\section*{A leaking wall in Liu's fractal electrode}

A grooved metal electrode in an electrolyte can act as a constant phase element (CPE), with $Z\propto(j\omega)^{-\alpha}$. Liu's Cantor-bar model ties $\alpha$ to the surface dimension $D_s$. The assumption examined here is that the groove walls are blocking: they store charge but pass no reaction current.

\subsection*{The network}

Take an inert copper electrode of negligible metal resistance. Each groove splits into $N$ grooves that are narrower by a factor $a$, with $1<N<a$, and have the same depth and length. Each new groove then has $a$ times the electrolyte resistance and the same wall area $A$. Let $R$ be the resistance of the first groove and $Y$ the admittance of one groove's wall. The time convention is $e^{j\omega t}$.

Seen from its own entrance, a branch is the whole network with every resistance multiplied by $a$. Its impedance is therefore $aZ(aY)$, and
\begin{equation}
Z(Y)=R+\frac{1}{Y+\dfrac{N}{a\,Z(aY)}} .
\end{equation}
For an endless hierarchy and $|Y|R\to0$, the terms $R$ and $Y$ drop out, leaving
\begin{equation}
Z(Y)=\frac{a}{N}\,Z(aY),\qquad Z=K\,Y^{-\alpha},\qquad \alpha=1-\frac{\ln N}{\ln a}.
\end{equation}
Since $0<\alpha<1$, both $R/|Z|$ and $|YZ|$ vanish in this limit, as the step requires. The relation would let $K$ carry a factor periodic in $\ln Y$; here $K$ is taken as constant.

The wall area in grooves of width $w$ or more grows as $w^{-\ln N/\ln a}$. Defining $D_s$ by an area that scales as $w^{2-D_s}$ gives $D_s=2+\ln N/\ln a$, so
\begin{equation}
\alpha=3-D_s .
\end{equation}

\subsection*{Where the assumption enters}

The derivation of the power law in $Y$ has not used $\omega$. The frequency enters when the wall is declared a pure capacitor, $Y=j\omega CA$, with $C$ the capacitance per area. This step turns a power of $Y$ into the same power of $j\omega$.

A redox couple adds a conductance $G$ per area. Let the couple be limited by diffusion through a thin, electrolyte-filled film on the walls. The premises are:
\begin{itemize}
\item the film is thin against the grooves that carry current, and the solution outside it keeps its composition;
\item supporting ions prevent a voltage drop across the film;
\item one electron is exchanged, and the Nernst equation holds at the metal;
\item both forms have mean concentration $c$ and diffusivity $D$ in the film.
\end{itemize}
A steady current density $i$ through a film of thickness $d$ shifts the two concentrations at the metal by $\pm id/(FD)$. With $R_g$ the gas constant, the Nernst equation gives
\begin{equation}
E-E_0=\frac{R_gT}{F}\ln\frac{c+id/(FD)}{c-id/(FD)},\qquad
G=\left.\frac{di}{dE}\right|_{i=0}=\frac{F^2Dc}{2R_gTd}.
\end{equation}

\subsection*{The first correction}

Put $Y=A(j\omega C+G)$ into the power law and write $Z_0$ for the blocking result:
\begin{equation}
\frac{Z}{Z_0}=\left(1+\frac{G}{j\omega C}\right)^{-\alpha}
\simeq 1+j\,\alpha x,\qquad x=\frac{G}{\omega C}.
\end{equation}
The first correction is imaginary. It turns the phase towards zero by $\alpha x$ radians and leaves $|Z|$ unchanged to first order. It applies for $G/C\ll\omega\ll1/(RAC)$, provided also that $\omega\ll D/d^2$, so that the steady $G$ holds.

An exponent can be read from the slope of $|Z|$ or from the phase:
\begin{equation}
\alpha_{\rm slope}=-\frac{d\ln|Z|}{d\ln\omega}=\frac{\alpha}{1+x^2},\qquad
\alpha_{\rm phase}=\alpha\left(1-\frac{2}{\pi}\arctan x\right).
\end{equation}
The leak enters the slope at second order and the phase at first order.

\subsection*{Its size at $D_s$ near 2.4}

For a model copper electrode with $D_s=$ 2.4, the blocking exponent is 0.60. Assume $C=$ 20 $\mu$F/cm$^2$, $d=$ 5 nm, $D=$ 1 $\mu$m$^2$/s and $c=$ 0.05 mol/m$^3$. At 298 K this gives $G=$ 18.8 S/m$^2$. At 100 Hz, solving the diffusion equation across the film changes its admittance by less than 1\% from $G$, so the steady value serves.

\begin{center}
\begin{tabular}{lc}
Quantity & Model value\\ \hline
$x=G/(\omega C)$ & 0.149\\
Blocking phase & −54.0$^\circ$\\
First-order phase turn & 5.14$^\circ$\\
$\alpha_{\rm slope}$ & 0.587\\
$\alpha_{\rm phase}$ & 0.543
\end{tabular}
\end{center}

A purely mathematical test of the asymptotic law takes the network equations with the above $x$, $N=$ 2, so that $a=$ 5.66, and an assumed $\omega RAC=$ 10⁻⁸. Solving the network directly, truncated after 24 generations, gives a turn of 5.02$^\circ$. This value of $\omega RAC$ does not describe the electrode with its film. Current penetrates until $a^n\omega RAC\sim1$, into grooves narrower than the first by a factor of order $1/(\omega RAC)$. For the film to be thin against them, the first groove would have to be much wider than $d/(\omega RAC)=$ 0.500 m.

Inserted into $D_s=3-\alpha$, the phase exponent would give a dimension of 2.46, and the slope exponent 2.41. For these model values the slope therefore gives $D_s$ with the smaller error.

How strong can the leak become before the slope loses this advantage? The plot shows both exponents against $x=G/(\omega C)$ at fixed $D_s=$ 2.4, with the blocking exponent and the model value of $x$ marked. The slope exponent starts out flat and stays closer to the blocking value up to $x=1$, where both exponents have fallen to 0.30; beyond this crossing the phase exponent is the closer one.

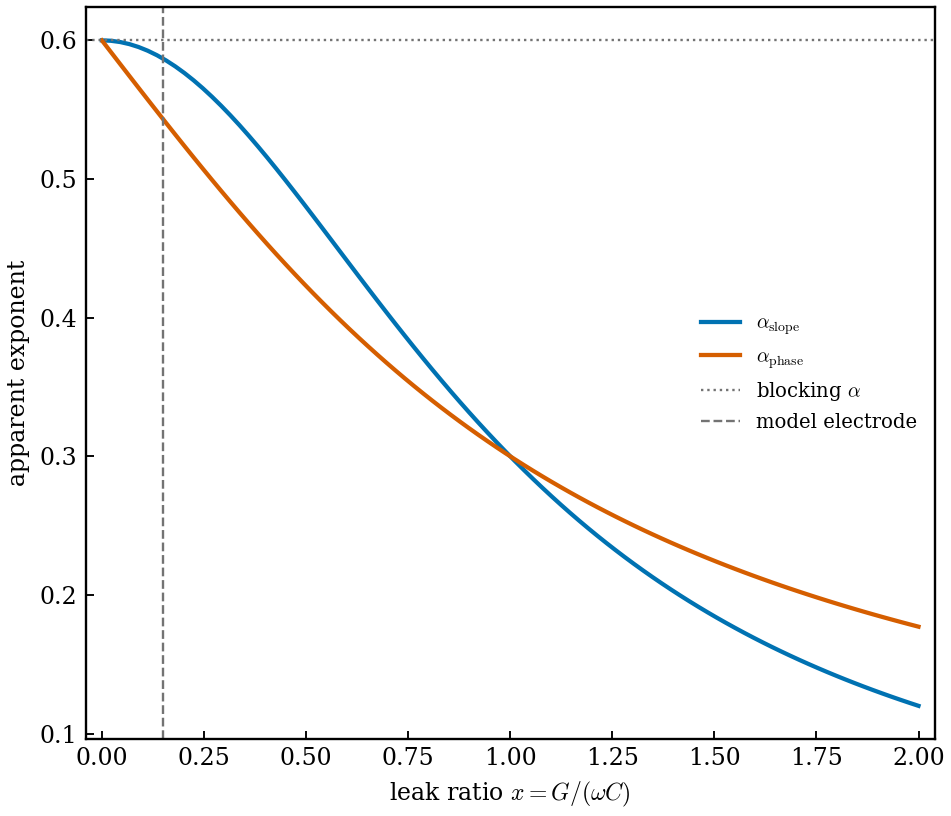

A different law holds if diffusion in the groove solution sets the impedance, with no film and no ohmic drop. For a diffusion length $\delta\propto\omega^{-1/2}$ within the range of groove widths, the admittance scales as resolved area over $\delta$, hence as $\delta^{1-D_s}$. Then $Z\propto(j\omega)^{-(D_s-1)/2}$, with exponent 0.70 instead of 0.60.